# Inferring dipole imbalance from pattern shift through focus

## The problem

Lines of pitch $p$ = 36 nm are imaged at wavelength $\lambda$ = 13.5 nm in vacuum ($n=1$) with dipole illumination. The coordinate $x$ runs across the lines, and $z$ runs along the light from best focus. Directions are written on the wafer side as $s=n\sin\theta$, positive toward $+x$.

The optimum tilt, which makes two diffracted beams symmetric about the axis, is $s_0=\lambda/(2p)$ = 0.1875. The poles lie outward of it, at $s=\pm(s_0+\delta)$ with $\delta>0$, and carry relative powers $(1\pm b)/2$ with $|b|<1$. The task is to find $b$ and $\delta$, with their uncertainties, from these readings, which were made for the exercise:

| Reading | Defocus $z$ (nm) | Shift $\Delta x$ (nm) |
|---|---|---|
| 1 | 180 | 0.17 |
| 2 | 360 | 0.70 |
| 3 | 300 | 0.40 |

Each shift is half the difference between the line positions at $+z$ and $-z$, which removes a fixed placement offset. The errors are independent, with standard deviation $\sigma$ = 0.01 nm including rounding. Pitch and defocus are taken as error-free. The contrast falls steadily from best focus to $z_2=2z_1$.

## The forward model

Assume scalar imaging, two mutually incoherent point poles, and a thin symmetric mask whose zeroth and first orders have positive amplitudes $a_0$ and $a_1$. The lens is aberration-free, with an assumed numerical aperture NA = 0.33. Each pole sends two beams through it when $s_0+\delta<\mathrm{NA}<3s_0-\delta$.

A beam propagates as $\exp[2\pi i(sx+\gamma z)/\lambda]$, with $\gamma=\sqrt{n^2-s^2}$. The positive pole supplies an outer beam at $s_0+\delta$ and an inner beam at $-s_0+\delta$; the negative pole supplies their mirror images. Since $\gamma_\text{in}^2-\gamma_\text{out}^2=4s_0\delta$, defocus gives each pair the phase difference

$$\psi=\frac{2\pi z}{\lambda}(\gamma_\text{in}-\gamma_\text{out})=\frac{4\pi\delta z}{p(\gamma_\text{in}+\gamma_\text{out})}. \tag{1}$$

In the paraxial limit the sum in the denominator becomes $2n$, so

$$\psi=\frac{2\pi\delta z}{np}. \tag{2}$$

With $u=2\pi x/p$, the two poles form fringes $\cos(u\mp\psi)$ that move in opposite directions. Adding the intensities with weights $(1\pm b)/2$ gives

$$I=a_0^2+a_1^2+2a_0a_1\left(\cos\psi\cos u+b\sin\psi\sin u\right).$$

The bracket equals $M\cos(u-\varphi)$, where $M\cos\varphi=\cos\psi$ and $M\sin\varphi=b\sin\psi$. The contrast relative to best focus is therefore $M=\sqrt{\cos^2\psi+b^2\sin^2\psi}$. For $|\psi|<\pi/2$ the lines shift by

$$\Delta x=\frac{p\varphi}{2\pi}=\frac{p}{2\pi}\arctan(b\tan\psi). \tag{3}$$

At best focus the paraxial slope is $d\Delta x/dz=b\delta/n$. The slope fixes the product $b\delta$; the nonlinearity of (3) separates the factors, as the next section shows.

## Inverting the data

The first minimum of $M$ lies at $\psi=\pi/2$, so the steadily falling contrast places all three readings within the range of (3). Define $\varphi_i=2\pi\Delta x_i/p$, $T_i=\tan\varphi_i$ and $t=\tan\psi_1$. Doubling the defocus doubles $\psi$, so

$$T_1=bt,\qquad T_2=\frac{2bt}{1-t^2}.$$

Dividing eliminates $b$. For $T_2/T_1>2$ there is one solution with $\delta>0$:

$$t=\sqrt{1-\frac{2T_1}{T_2}},\qquad b=\frac{T_1}{t},\qquad \delta=\frac{np}{2\pi z_1}\arctan t. \tag{4}$$

The data give $T_1$ = 0.0297 and $T_2$ = 0.123, hence $t$ = 0.719 and $\psi_1$ = 0.623 rad. It follows that $b$ = 0.0413 and $\delta$ = 0.0198, which satisfies the two-beam condition.

Reading 3 was not used in (4) and serves as a check. The inferred parameters predict 0.401 nm, within $\sigma$ of the reading.

Defocus $z$ is varied in the plot, which shows the three readings and the shift (3) for $b$ = 0.0413 and $\delta$ = 0.0198 at $p$ = 36 nm. A source with twice the imbalance and half the offset $\delta$ has the same tangent $b\delta z/n$ at best focus, but its shift at $z_2$ is only 0.34 nm, against the reading of 0.70 nm. It is the bending away from the tangent that separates $b$ from $\delta$.

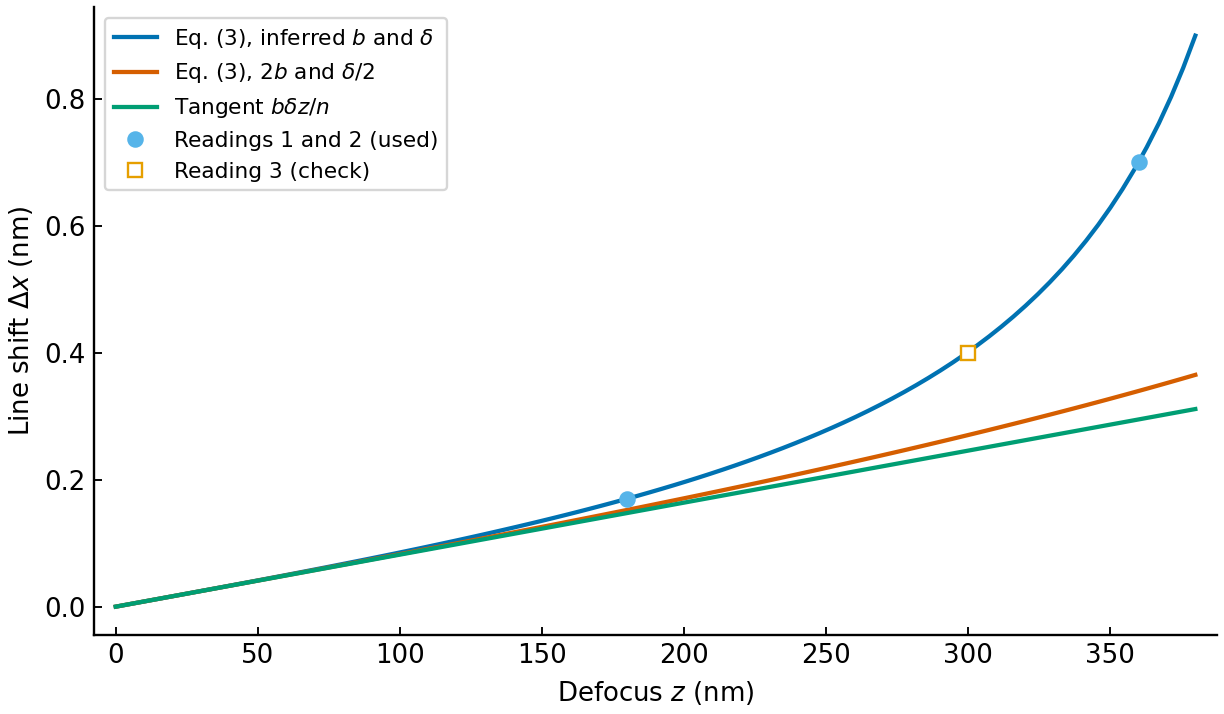

## How the errors carry through

To first order, a reading error $d\Delta x_i$ changes $T_i$ by the fraction

$$e_i=\frac{dT_i}{T_i}=\frac{4\pi\,d\Delta x_i}{p\sin2\varphi_i}.$$

Its standard deviation is $\varepsilon_i=4\pi\sigma/(p|\sin2\varphi_i|)$, which is 5.9% for reading 1 and 1.4% for reading 2.

Differentiating $t^2=1-2T_1/T_2$ gives $dt/t=K(e_2-e_1)$, with $K=(1-t^2)/(2t^2)$. Using $d\psi_1=dt/(1+t^2)$ and defining $H=\sin(2\psi_1)/(2\psi_1)$, we obtain

$$\frac{db}{b}=(1+K)e_1-Ke_2,\qquad \frac{d\delta}{\delta}=HK(e_2-e_1).$$

Independent errors add in quadrature:

$$\frac{\sigma_b}{|b|}=\sqrt{(1+K)^2\varepsilon_1^2+K^2\varepsilon_2^2},\qquad \frac{\sigma_\delta}{\delta}=HK\sqrt{\varepsilon_1^2+\varepsilon_2^2}. \tag{5}$$

With $K$ = 0.468 and $H$ = 0.760, the result is

**$b$ = 0.041 ± 0.004 and $\delta$ = 0.0198 ± 0.0004.**

The pole on the positive side thus carries (52.1 ± 0.2)% of the power.

An error in either reading moves the two estimates in opposite directions. For $b>0$ their correlation coefficient is

$$\rho=-\frac{HK\left[(1+K)\varepsilon_1^2+K\varepsilon_2^2\right]}{(\sigma_b/b)(\sigma_\delta/\delta)},$$

here -0.99.

The paraxial step adds a systematic error. In (1), $\psi$ is still proportional to $z$, so $t$ and $b$ are unchanged. Solving (1) for $\delta$ at the same $\psi_1$ gives 0.0195, which is 1.8% below the paraxial value. This difference is smaller than the random uncertainty of 2.2%.

## Choosing the focus range

For small $\psi_1$, the leading terms are $K\simeq1/(2\psi_1^2)$, $\varepsilon_1\simeq2\pi\sigma/(p|b|\psi_1)$ and $\varepsilon_2\simeq\varepsilon_1/2$. Equation (5) then becomes

$$\sigma_b\simeq\frac{\sqrt5\,\pi\sigma}{2p\,\psi_1^3}.$$

At fixed reading error, the uncertainty of the imbalance therefore grows as $z_1^{-3}$ when the focus range shrinks. For the inferred parameters, halving both defocus values raises the first-order relative uncertainty of $b$, evaluated from (5), from 8.7% to 74%.